Dear colleague,

A width difference between the two strips of a directional coupler limits the power that can cross, and changing the coupler length cannot lift that limit. The problem below puts numbers to this for your strips in oxide.

## Problem

Two parallel silicon strips, each 220 nm high and clad in oxide, form a uniform, lossless coupler at a vacuum wavelength of 1550 nm. Guide 1 is 450 nm wide and guide 2 is 445 nm wide. All light enters in guide 1 at $z=0$. The coupler is modelled with these data:

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Vacuum wavelength | $\lambda$ | 1550 nm | given |
| Width difference, guide 1 minus guide 2 | $\Delta w$ | 5 nm | given |
| Change of effective index per change of width | $s$ | 0.002 nm⁻¹ | assumed |
| Coupling coefficient | $\kappa$ | 0.04 µm⁻¹ | assumed |

The model takes the effective index as linear in the width, with slope $s$, and holds $\kappa$ fixed when the width difference changes. Since $s$ and $\kappa$ are assumed, the numerical answers belong to this model coupler.

Find:

1. the mismatch $\delta=(\beta_1-\beta_2)/2$, where $\beta_1$ and $\beta_2$ are the propagation constants of the two guides;
2. the largest fraction of the power that reaches guide 2, and the shortest length that gives it;
3. the fraction that crosses if the length was chosen for complete transfer between equal guides;
4. the shortest length that splits the power equally;
5. the width difference at which the largest transferred fraction drops to one half.

## Solution

### The coupled equations

I keep one forward-travelling mode in each guide, both of the same polarisation, and neglect reflection. Fields vary as $e^{i(\beta z-\omega t)}$. The amplitudes $a_1$ and $a_2$ are normalised so that $P_j=|a_j|^2$ is the power in guide $j$, and the total power is taken as $P_1+P_2$. With real $\beta_1$ and $\beta_2$, linear coupling gives

$$\frac{da_1}{dz}=i\beta_1a_1+i\kappa_{12}a_2,\qquad \frac{da_2}{dz}=i\beta_2a_2+i\kappa_{21}a_1 .$$

The total power then changes at the rate

$$\frac{d}{dz}\left(|a_1|^2+|a_2|^2\right)=2\,\mathrm{Re}\left[i(\kappa_{12}-\kappa_{21}^*)\,a_1^*a_2\right].$$

In a lossless coupler this vanishes for every pair of amplitudes, so $\kappa_{12}=\kappa_{21}^*$. Write $\kappa_{21}=\kappa e^{i\varphi}$ with $\kappa>0$. Absorbing the constant phase $e^{i\varphi}$ into $a_2$ leaves the powers unchanged and makes both coefficients equal to $\kappa$.

Next, remove the phase that the two guides share:

$$a_j(z)=u_j(z)\,e^{i(\beta_1+\beta_2)z/2}.$$

This also leaves the powers unchanged. What remains is

$$\frac{du_1}{dz}=i(\delta u_1+\kappa u_2),\qquad \frac{du_2}{dz}=i(\kappa u_1-\delta u_2).$$

### The transferred power

Differentiate the second equation and insert both first-order equations:

$$\frac{d^2u_2}{dz^2}=-\kappa(\delta u_1+\kappa u_2)+\delta(\kappa u_1-\delta u_2)=-(\kappa^2+\delta^2)\,u_2 .$$

The terms in $u_1$ cancel, so $u_2$ oscillates with the spatial rate

$$S=\sqrt{\kappa^2+\delta^2}.$$

Guide 2 starts dark, which means $u_2(0)=0$. The first-order equation then fixes the initial slope, $u_2'(0)=i\kappa u_1(0)$. Hence

$$u_2(z)=\frac{i\kappa}{S}\sin(Sz)\,u_1(0),$$

and the squared magnitude gives the transferred fraction

$$\boxed{\frac{P_2(z)}{P_1(0)}=\frac{\kappa^2}{\kappa^2+\delta^2}\,\sin^2\!\left(z\sqrt{\kappa^2+\delta^2}\right)}$$

The formula contains $\delta$ only through its square. Launching into the narrower strip instead of the wider one therefore gives the same transferred fraction.

### 1. Mismatch

The effective indices differ by $s\,\Delta w$ = 0.002 nm⁻¹ × 5 nm = 0.0100. Since $\beta_j=2\pi n_j/\lambda$, where $n_j$ is the effective index of guide $j$,

$$\delta=\frac{\beta_1-\beta_2}{2}=\frac{\pi s\,\Delta w}{\lambda}.$$

With $\lambda$ = 1.55 µm this is $\delta$ = 0.0203 µm⁻¹. The spatial rate follows as $S$ = 0.0448 µm⁻¹.

### 2. Largest transfer

The sine squared first reaches one at $Sz=\pi/2$. Therefore

$$F_{\max}=\frac{\kappa^2}{S^2},\qquad L_{\max}=\frac{\pi}{2S}.$$

The values are $F_{\max}$ = 0.796 and $L_{\max}$ = 35.0 µm. At this length a fraction $\delta^2/S^2$ = 0.204 of the launched power is still in guide 1.

### 3. A length chosen for equal guides

For $\delta=0$ the transfer is complete at

$$L_0=\frac{\pi}{2\kappa},$$

which is 39.3 µm. In the mismatched coupler the phase at this length is $SL_0$ = 1.76 rad. It lies between $\pi/2$ and $\pi$, so guide 2 has passed its maximum and is returning power to guide 1. The transferred fraction is

$$F_0=\frac{\kappa^2}{S^2}\sin^2\!\left(\frac{\pi S}{2\kappa}\right),$$

or 0.767.

You can separate the shortfall from complete transfer into two parts. Shortening the coupler from $L_0$ to $L_{\max}$ recovers $F_{\max}-F_0$ = 0.0284. The larger part, $1-F_{\max}$ = 0.204, remains at every length. In this model, removing it requires $\beta_1=\beta_2$.

### 4. Equal split

Setting the transferred fraction to one half gives $\sin^2(SL)=S^2/(2\kappa^2)$. The shortest solution is

$$L_{1/2}=\frac{1}{S}\arcsin\!\left(\frac{S}{\sqrt2\,\kappa}\right).$$

It exists if $S^2\le2\kappa^2$, which is the condition $|\delta|\le\kappa$. Here $|\delta|/\kappa$ = 0.507, so the condition holds, and $L_{1/2}$ = 20.4 µm.

### 5. Width difference for a half-power maximum

The largest fraction equals one half when $\kappa^2=\delta^2$. For positive $\Delta w$, inserting $\delta=\pi s\,\Delta w/\lambda$ yields

$$\Delta w_{1/2}=\frac{\kappa\lambda}{\pi s}.$$

With $\kappa$ = 0.04 µm⁻¹, $\lambda$ = 1.55 µm and $s$ = 0.002 nm⁻¹, the result is $\Delta w_{1/2}$ = 9.87 nm. Beyond this width difference, no length of the model coupler can send half of the power launched in guide 1 into guide 2.

The maxima become lower and move to shorter lengths as the width difference grows, and for $\Delta w$ = 15 nm the curve stays below one half at every length. Plotted is the transferred fraction $P_2(z)/P_1(0)$ against the coupler length $z$ for $\Delta w$ = 0, 5 and 15 nm, with $\lambda$ = 1550 nm, $s$ = 0.002 nm⁻¹ and $\kappa$ = 0.04 µm⁻¹ held fixed. At the marked length $L_0$ the transfer between equal guides is complete, while both mismatched couplers have already passed their first maximum.

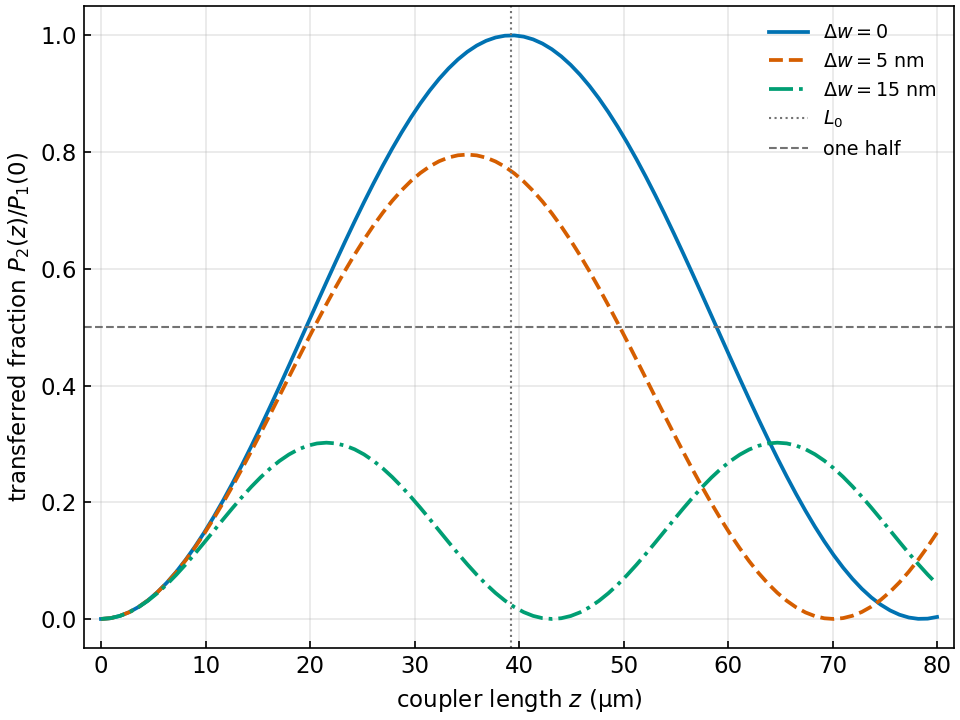

### Answers together

| Quantity | Result |
|---|---|
| Mismatch $\delta$ | 0.0203 µm⁻¹ |
| Largest transferred fraction $F_{\max}$ | 0.796 |
| Shortest length for it, $L_{\max}$ | 35.0 µm |
| Fraction at the equal-guide length $L_0$ | 0.767 |
| Shortest length for an equal split, $L_{1/2}$ | 20.4 µm |
| Width difference for a half-power maximum, $\Delta w_{1/2}$ | 9.87 nm |